\section*{Two stacks that reveal an interface stress}

A Mo/Si multilayer bends its substrate. Curvature gives the total force of the film, while X-ray strain gives the stress inside the layers. For many bilayers of period $L$ with the same isotropic interface stress $f$ at each internal interface, the two mean stresses differ by $2f/L$, apart from outer-surface terms. Two stacks, with one and two bilayers, are enough to obtain this difference without the outer terms.

Tension is positive, and ``exceeds'' is meant algebraically. The interface stress is a force per length: a strain increment of the interface costs the work $f(d\varepsilon_{xx}+d\varepsilon_{yy})$ per unit reference area.

\subsection*{1. Count the interfaces}

The model stack on a Si substrate is Mo, Si, Mo, Si, and so on, with $N$ bilayers. Each bilayer has a Mo layer of thickness $a$ and a Si layer of thickness $b=L-a$.

\textbf{Predict.} How many internal Mo/Si interfaces do one and two bilayers contain, if the boundary with the substrate is counted separately?

\textbf{Answer.} One and three. In general, $2N$ layers have $2N-1$ internal interfaces. Deposition also creates the substrate/film interface and the outer film surface, and it removes the bare top surface of the substrate. Let $g$ be the sum of the two new stresses minus the removed one. The total interface and surface force per width is then
\begin{equation}
s_N=(2N-1)f+g .
\label{eq:count}
\end{equation}
Both $f$ and $g$ are taken as independent of strain, and $g$ as the same for all $N$.

\subsection*{2. Give the substrate two modes}

The substrate has thickness $h$ and occupies $-h/2<z<h/2$. It can stretch by $e$ and bend with curvature $\kappa$, both counted from its bare equilibrium state:
\begin{equation}
\varepsilon(z)=e-\kappa z .
\label{eq:modes}
\end{equation}
Thus $\kappa>0$ means that the film side is concave. The strain is the same in both in-plane directions, slopes are small, and the normal stress is zero. All layers and interfaces are placed at $z=h/2$ and follow the strain there,
\begin{equation}
\varepsilon_t=e-\frac{\kappa h}{2}.
\end{equation}

The substrate and all layers are modelled as cubic crystals with a (001) face. Zero normal stress requires $2C_{12}\varepsilon+C_{11}\varepsilon_\perp=0$, so that
\begin{equation}
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\varepsilon,
\qquad
\sigma=M\varepsilon,
\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:biaxial}
\end{equation}
The elastic energy density is $\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=M\varepsilon^2$.

On a substrate held at $\varepsilon_t=0$, the layers would have the strains $m_{\rm Mo}$ and $m_{\rm Si}$ relative to their own unstressed lattices. The energy per area, up to a constant, is
\begin{align}
W={}&M_{\rm Si}\int_{-h/2}^{h/2}(e-\kappa z)^2\,dz
+2s_N\varepsilon_t \nonumber\\
&+N\left[M_{\rm Mo}a(m_{\rm Mo}+\varepsilon_t)^2
+M_{\rm Si}b(m_{\rm Si}+\varepsilon_t)^2\right].
\label{eq:energy}
\end{align}
The integral equals $he^2+h^3\kappa^2/12$.

\subsection*{3. Find the curvature}

\textbf{Predict.} Does the curvature respond to the layer forces alone, or also to $s_N$?

\textbf{Answer.} Differentiate Eq.~\eqref{eq:energy}. Both derivatives contain the same total force per width,
\begin{equation}
T_N=N(a\sigma_{\rm Mo}+b\sigma_{\rm Si})+s_N,
\qquad
\sigma_i=M_i(m_i+\varepsilon_t).
\label{eq:force}
\end{equation}
The conditions for a minimum are
\begin{align}
\frac{\partial W}{\partial e}&=2M_{\rm Si}he+2T_N=0,\\
\frac{\partial W}{\partial\kappa}&=\frac{M_{\rm Si}h^3\kappa}{6}-hT_N=0.
\end{align}
They give
\begin{equation}
e=-\frac{T_N}{M_{\rm Si}h},\qquad
\kappa_N=\frac{6T_N}{M_{\rm Si}h^2},\qquad
\varepsilon_t=-\frac{4T_N}{M_{\rm Si}h}.
\label{eq:stoney}
\end{equation}
The second relation is Stoney's formula. The interface force enters it on the same footing as the layer forces.

The layer stresses still contain $\varepsilon_t$. Inserting its value into Eq.~\eqref{eq:force} closes the solution:
\begin{equation}
T_N=\frac{N(M_{\rm Mo}a\,m_{\rm Mo}+M_{\rm Si}b\,m_{\rm Si})+s_N}
{1+4N(M_{\rm Mo}a+M_{\rm Si}b)/(M_{\rm Si}h)} .
\label{eq:closed}
\end{equation}

\subsection*{4. Compare the two measurements}

The curvature-derived mean stress is the total force per width divided by the film thickness:
\begin{equation}
S^{\rm c}_N=\frac{M_{\rm Si}h^2\kappa_N}{6NL}=\frac{T_N}{NL}.
\end{equation}
X-rays give the spacing of lattice planes parallel to the surface and, with the unstressed spacing of each layer taken as known, $\varepsilon_\perp$. By Eq.~\eqref{eq:biaxial}, each layer stress is
\begin{equation}
\sigma=-\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{2C_{12}}\,
\varepsilon_\perp .
\label{eq:xray}
\end{equation}
The thickness average is
\begin{equation}
S^{\rm x}_N=\frac{a\sigma_{\rm Mo}+b\sigma_{\rm Si}}{L}.
\end{equation}

\textbf{Predict.} The substrate yields a little, which changes the layer stresses. Must the difference of the two means be corrected for this?

\textbf{Answer.} No. Both measurements refer to the same final state, so the layer stresses cancel:
\begin{equation}
D_N=S^{\rm c}_N-S^{\rm x}_N=\frac{s_N}{NL}
=\frac{(2N-1)f+g}{NL}.
\label{eq:difference}
\end{equation}
For the two smallest stacks,
\begin{equation}
D_1=\frac{f+g}{L},\qquad D_2=\frac{3f+g}{2L}.
\end{equation}

\textbf{Predict.} Which combination of $D_1$ and $D_2$ removes the unknown $g$?

\textbf{Answer.} Multiply each difference by its number of bilayers and subtract:
\begin{equation}
2D_2-D_1=\frac{2f}{L}.
\label{eq:pair}
\end{equation}
This holds in the model for every $g$. A single one-bilayer stack gives $2f/L$ if and only if $g=f$. With $g$ unknown, the second stack is therefore needed. Physically, the second bilayer adds two internal interfaces and leaves the outer boundaries unchanged.

\subsection*{5. Put in numbers}

The period is $L=7$ nm. The stiffnesses are compiled bulk values: for Mo, $C_{11}=463.7$ GPa and $C_{12}=157.8$ GPa (Blaschke); for Si, $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018). Equation~\eqref{eq:biaxial} gives $M_{\rm Mo}=514$ GPa and $M_{\rm Si}=180$ GPa. Using them for the thin layers is part of the model.

The remaining parameters are assumed:
\begin{itemize}
\item Mo thickness $a=3$ nm and substrate thickness $h=0.1$ mm;
\item layer strains $m_{\rm Mo}=-0.002$ and $m_{\rm Si}=0.001$;
\item interface stress $f=0.8$ N/m and outer term $g=0.3$ N/m.
\end{itemize}
The stresses below are therefore those of the model, not measured properties of a Mo/Si mirror.

For two bilayers, the simulated X-ray readings are $\varepsilon_\perp=0.136$\,\% in Mo and $\varepsilon_\perp=-0.0772$\,\% in Si. Equation~\eqref{eq:xray} turns them into layer stresses of $-1028.0$ MPa and $180.3$ MPa.

\textbf{Predict.} The mean layer stress is compressive and $f$ is positive. Will curvature report more or less compression than X-rays?

\textbf{Answer.} Less, because the tensile interface force opposes the compressive layer force. The table gives the two small stacks and a mirror with $40$ bilayers. The last column is the interface stress inferred from one stack if the many-bilayer relation $D_N=2f/L$ is applied to it.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$N$ & $1/\kappa_N$ & $S^{\rm c}_N$ & $S^{\rm x}_N$ & $D_N$ & $D_NL/2$\\
 & (m) & (MPa) & (MPa) & (MPa) & (N/m)\\
\hline
1 & $-238$ & $-180.4$ & $-337.6$ & $157.1$ & $0.550$\\
2 & $-148$ & $-144.7$ & $-337.5$ & $192.9$ & $0.675$\\
$40$ & $-9.87$ & $-108.7$ & $-335.5$ & $226.8$ & $0.794$\\
\hline
\end{tabular}
\end{center}

The negative radii mean that the film side is convex. From the first two rows,
\begin{equation}
2D_2-D_1=228.6\ {\rm MPa},
\qquad
\frac{L}{2}(2D_2-D_1)=0.800\ {\rm N/m}.
\end{equation}
The second value is the interface stress put into the model. Neither small stack returns it by itself.

\subsection*{6. Return to many bilayers}

Separate the repeated part of Eq.~\eqref{eq:difference} from the rest:
\begin{equation}
D_N=\frac{2f}{L}+\frac{g-f}{NL}.
\label{eq:general}
\end{equation}
The first term is the general statement. The second contains the outer-surface terms and the one internal interface by which $2N-1$ falls short of $2N$. It vanishes as $N\to\infty$ at fixed $f$, $g$ and $L$.

The two terms of Eq.~\eqref{eq:general} appear as intercept and slope when $D_N$ is plotted against $1/N$, here with $f=0.8$ N/m and $L=7$ nm held fixed and for three values of $g$. All three lines meet at $2f/L=228.6$ MPa for $1/N\to0$, while the slope $(g-f)/L$ depends on the outer term and is zero only for $g=f$. The points are the three stacks of the table, which lie on the line for $g=0.3$ N/m.

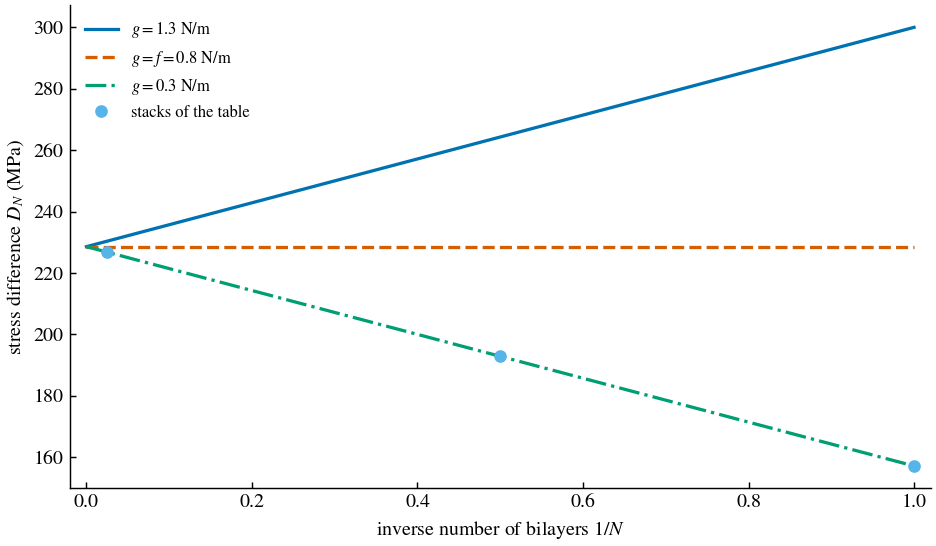

\textbf{Predict.} How many bilayers count as ``many''?

\textbf{Answer.} That depends on the tolerance. For $f\ne0$, the relative departure from $2f/L$ is
\begin{equation}
\left|\frac{D_N}{2f/L}-1\right|=\frac{|g-f|}{2N|f|}.
\end{equation}
For a tolerance $\eta$, this requires $N\ge |g-f|/(2\eta|f|)$. With $\eta=1$\,\% and the assumed stresses, the bound is $31.25$. The mirror with $40$ bilayers satisfies it, with a departure of $0.781$\,\%.

\subsection*{7. Test your understanding}

Let Si grown on Mo have interface stress $f_1$, and Mo grown on Si have $f_2$. What does the pair of small stacks now measure?

\textbf{Solution.} One bilayer contains one interface of the first kind. Two bilayers contain two of the first kind and one of the second. Hence
\begin{equation}
D_1=\frac{f_1+g}{L},\qquad
D_2=\frac{2f_1+f_2+g}{2L},\qquad
2D_2-D_1=\frac{f_1+f_2}{L}.
\end{equation}
The pair measures the sum of the two interface stresses, not each one separately. Setting $f_1=f_2=f$ restores $2f/L$.